Appendix. Oxygen uptake by a dislocation wall when dimers carry the flux

1. Model and effective diffusivity

Oxygen is dissolved in silicon as monomers Oᵢ, of concentration C₁, and dimers O₂ᵢ, of concentration C₂. Each species obeys Fick's law with a constant diffusivity, D₁ and D₂ > D₁. Larger clusters and drift in stress fields are excluded, and local equilibrium, C₂ = KC₁², is taken to hold everywhere. Pairing conserves the total oxygen C = C₁ + 2C₂, so the reaction terms cancel in its balance:

∂C/∂t = ∂²Φ/∂x², with Φ = D₁C₁ + 2KD₂C₁².  (1)

The oxygen flux is −∂Φ/∂x = −D_eff ∂C/∂x. Since dΦ = (D₁ + 4KC₁D₂)dC₁, dC = (1 + 4KC₁)dC₁ and (1 + 4KC₁)² = 1 + 8KC,

D_eff = (D₁ + 4KC₁D₂)/(1 + 4KC₁) = D₂ − (D₂ − D₁)/√(1 + 8KC).  (2)

Dimers hold 2KC₁ times as much oxygen as monomers but carry 4KC₁D₂/D₁ times as much flux. They dominate transport once 4KC₁D₂ > D₁, even if they are a tiny fraction.

A wall of parallel dislocations with spacing ℓ is modelled as an absorbing plane at x = 0 that does not saturate. Thus C = 0 at the wall, and C = C₀ both initially and as x → ∞. We seek the uptake M, the number of oxygen atoms collected per unit area through one face.

Take an anneal of t = 10⁵ s at 550 °C with C₀ = 10¹⁸ cm⁻³. The assumed parameters at this temperature are D₁ = 4 × 10⁻¹⁷ cm²/s, D₂ = 10⁻¹³ cm²/s, K = 10⁻²¹ cm³ and ℓ = 10 nm; all numerical results belong to this model. Far from the wall, dimers hold 0.20% of the oxygen and carry 91% of any flux. There D_eff takes the value D₀ = 4.37 × 10⁻¹⁶ cm²/s, and we define δ = D₁/D₀ = 0.0914.

2. A wrong attempt

The following argument is wrong, and so is its answer.

"Equation (2) combines both species into one diffusivity, whose value in this crystal is D₀. Therefore

∂C/∂t = D₀ ∂²C/∂x².  (W1)

The solution for an absorbing plane is

C = C₀ erf[x/(2√(D₀t))].  (W2)

Integrating the deficit C₀ − C over x gives

M = 2C₀√(D₀t/π),  (W3)

which is 7.46 × 10¹² cm⁻²."

3. The symptom

The profile (W2) loses oxygen that does not arrive at the wall. By (W3), the crystal is depleted at the rate dM/dt = C₀√(D₀/(πt)). At the wall C₁ = 0, so (2) gives D_eff = D₁, and the flux delivered by the gradient of (W2) is

D₁ ∂C/∂x = D₁C₀/√(πD₀t) = δ dM/dt.

Just 9.1% of the missing oxygen is accounted for.

No constant D* in place of D₀ makes the error function (W2) a solution of (1). The wall balance requires D* = D₁. For a second condition, multiply (1) by x and integrate by parts, with x ∂Φ/∂x vanishing at infinity:

∫₀^∞ x(C₀ − C) dx = Φ₀t,  (3)

where Φ₀ is the bulk value of Φ. An error function gives C₀D*t on the left, so (3) requires D* = Φ₀/C₀, the mean of D_eff over 0 ≤ C ≤ C₀. This mean is 5.98 times D₁, and the two conditions are incompatible. The profile (W2) fails both, overshooting (3) by a factor of 1.83.

4. The faulty line

The fault is (W1). Written out, (1) reads

∂C/∂t = D_eff(C) ∂²C/∂x² + (dD_eff/dC)(∂C/∂x)².  (4)

Line (W1) freezes the first coefficient at its largest value and drops the second term. But the sink removes dimers quadratically as it removes monomers linearly. Below C₁ = D₁/(4KD₂) = 1.0 × 10¹⁷ cm⁻³ monomers carry most of the flux, and the oxygen must cross this slow layer to reach the dislocations.

5. The mended derivation

Put u = C/C₀ and η = x/√(D₀t). Since 4KC₀ = 0.0040, we work in the dilute-dimer limit and replace (2) by its chord:

D_eff/D₀ = δ + (1 − δ)u.  (5)

From (2), |d²D_eff/dC²| ≤ 48K²(D₂ − D₁). The chord therefore departs from (2) by at most C₀²/8 times this bound, which is 0.14% of D₀. The results below are those of the law (5).

With u a function of η, equation (4) becomes

dF/dη = −(η/2) du/dη, where F = [δ + (1 − δ)u] du/dη.  (6)

F is the scaled flux toward the wall; call its wall value q. The flux into the wall is qC₀√(D₀/t), so

M = 2qC₀√(D₀t).  (7)

Integrating (6) over η gives ∫₀^∞ (1 − u) dη = 2q. The deficit in the crystal now equals the uptake, and the symptom is gone.

To find q, introduce ζ by dη = [δ + (1 − δ)u] dζ, with ζ = 0 at the wall. Then

du/dζ = F,  dη/dζ = δ + (1 − δ)u,  dF/dζ = −ηF/2.

Integrating these in turn from u = η = 0 and F = q gives

F(ζ) = q exp[−δζ²/4 − ((1 − δ)/4) ∫₀^ζ (ζ − s)² F(s) ds],  (8)

and u → 1 at infinity requires

∫₀^∞ F dζ = 1.  (9)

For δ = 1, the case of constant diffusivity, F is a Gaussian and q = 1/√π, so that (7) reduces to (W3).

For δ < 1, a larger F inside the integral makes the right side of (8) smaller. Inserting the upper bound F ≤ q therefore gives the lower bound

F_a = q exp[−δζ²/4 − (1 − δ)qζ³/12].

Inserting F_a in turn gives an upper bound F_b, so F_a ≤ F ≤ F_b.

The integrals of both bounds increase with q. To see this, set y = q^(1/3)ζ and p = δq^(−2/3)/4. Each integral becomes q^(2/3) times the integral over y of an exponential that depends on q through p alone. The p-derivative of the exponent is −y² for F_a. For F_b it is at most

−y² + y² ∫₀^∞ ((1 − δ)w²/4) exp[−(1 − δ)w³/12] dw = 0.

As q rises, p falls, and neither exponential can decrease.

Let q_a and q_b be the values at which F_a and F_b satisfy (9). It follows that q_b ≤ q ≤ q_a, and numerical quadrature gives

0.361 ≤ q ≤ 0.371,

against 1/√π = 0.564 in the wrong attempt.

6. Size of the error

For the anneal at 550 °C, √(D₀t) = 66.1 nm. A dislocation is fed from both faces and collects 2Mℓ atoms per unit length. The mended gradient at the wall is qC₀/(δ√(D₀t)).

Uptake per face, in cm⁻²:
  wrong 7.46 × 10¹²; mended 4.77 × 10¹² to 4.91 × 10¹²

Atoms per nm of dislocation:
  wrong 1.49; mended 0.954 to 0.982

Gradient at the wall, in cm⁻⁴:
  wrong 8.53 × 10²²; mended 5.96 × 10²³ to 6.14 × 10²³

The error function makes the profile too shallow at the wall, yet overestimates the uptake by between 52% and 56%. Both (W3) and (7) grow as √t, so the ratio 1/(q√π) persists at all times, and a test of the √t law cannot reveal the slip.

The oxygen concentration C/C₀ after 10⁵ s at 550 °C is plotted against the distance from the wall, as the error function (W2) and as the mended profile, approximated by integrating F_a with q = q_a. The mended profile rises steeply through the thin layer below the horizontal line, where monomers carry most of the flux. It then stays above the error function, so the deficit C₀ − C, whose integral is the uptake, is smaller than the wrong attempt predicts.

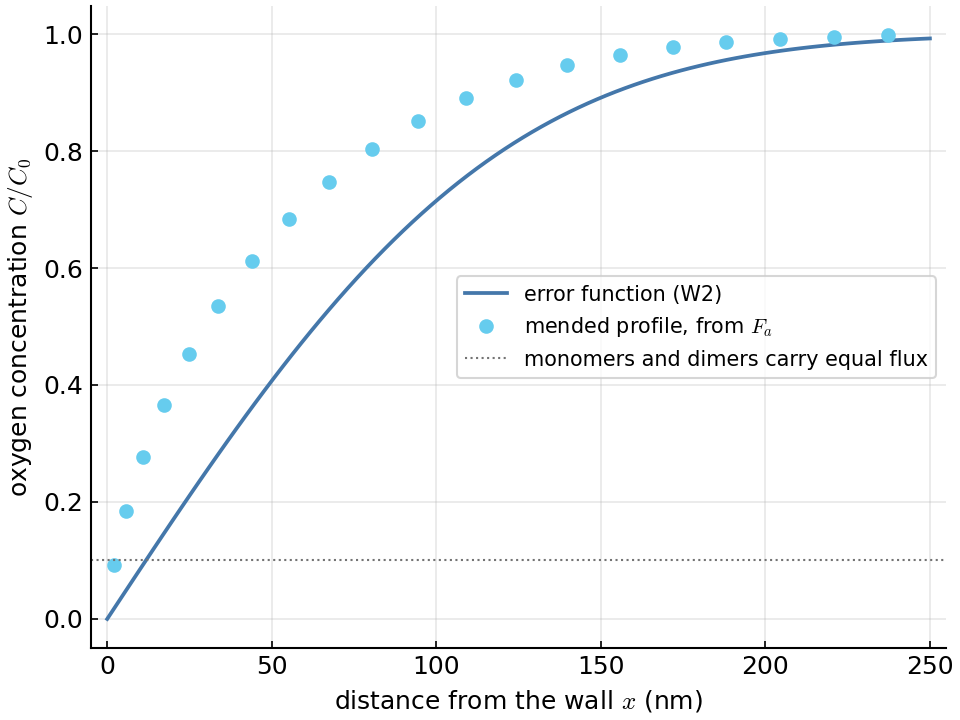

The time needed to collect a given amount of oxygen is longer than (W3) predicts, by the factor 1/(πq²), which lies between 2.31 and 2.45. Conversely, fitting (W3) to the uptake of this model returns an apparent diffusivity πq²D₀, between 41% and 43% of the bulk value D₀.